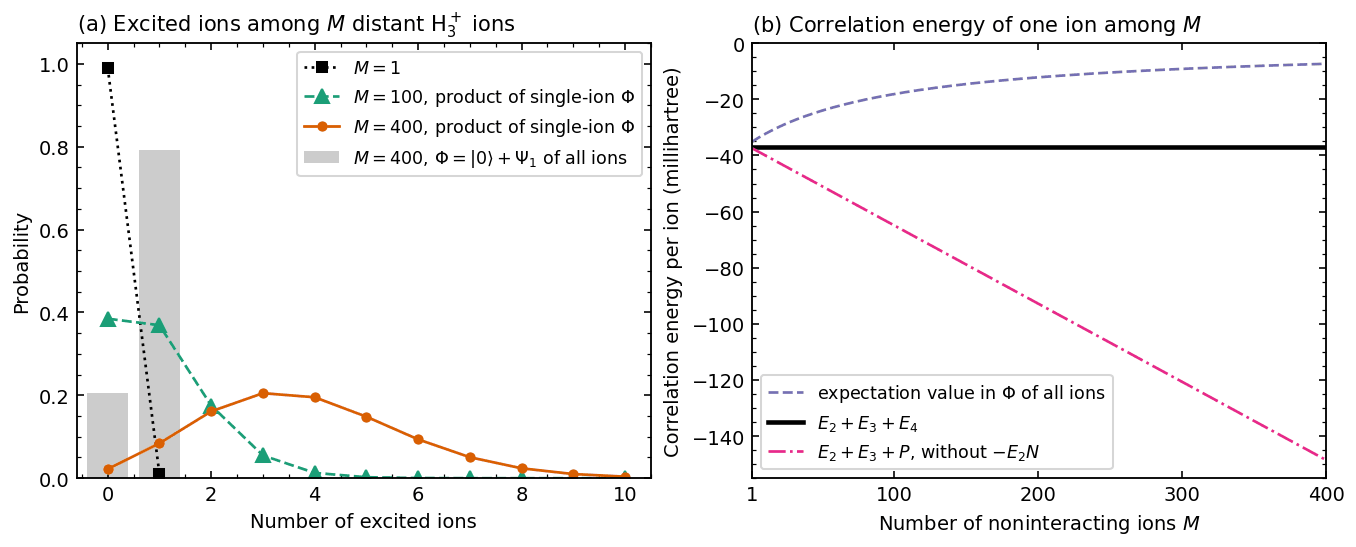

Tag one H₃⁺ ion and follow it as identical ions are added, all too far apart to interact. In its ground state, electron correlation mixes in configurations with electrons lifted to higher orbitals; the ion is called "excited" when it is found in one of these. Perturbation theory in a modest basis, with the nuclei held fixed, gives the lone ion a probability of 0.0095 of being excited, using the first-order function $\Phi=|0\rangle+\Psi_1$. Here $|0\rangle$ is the Hartree-Fock reference and $\Psi_1$ its first correction.

Now 399 companions are present, and one such $\Phi$ is written for the whole collection (grey bars in panel a). **What has happened to the tagged ion's probability of being excited?**

**A.** It has risen about eightyfold.

**B.** It is unchanged.

**C.** It has fallen to about one fifth.

**D.** It has fallen to about 1/400.

**Answer: C.** The grey bars stop at one excited ion. All 400 ions have an equal claim to that single excitation, so the tagged ion's share is the height of the taller bar divided by 400. This gives about 0.002, against 0.0095 for the ion alone.

The energy keeps the same account. Compare the two ends of the dashed curve in panel b: the correlation energy per ion has shrunk by the same factor of about five. Both quantities are divided by the squared length of $\Phi$, which is $1+MN$ for $M$ ions, where $N=0.0096$ is the squared length of $\Psi_1$ for one ion. The tagged ion loses correlation energy to companions that exert no force on it.

**Why the others fail**

- **A** takes the taller grey bar as the tagged ion's own probability. That bar gives the chance that *some* ion is excited, whichever one it is.
- **B** is what independence demands, and a product of single-ion functions delivers it. The orange curve shows the price: with 400 ions, most of the probability lies at two or more simultaneous excitations. The grey-bar function has none of these, so an excitation of the tagged ion excludes one anywhere else.
- **D** shares out one lone ion's probability among 400. But the total to be shared has grown too, from the black square at 1 to the taller grey bar, a factor of a little over 80. The share therefore changes by roughly 80/400, or one fifth.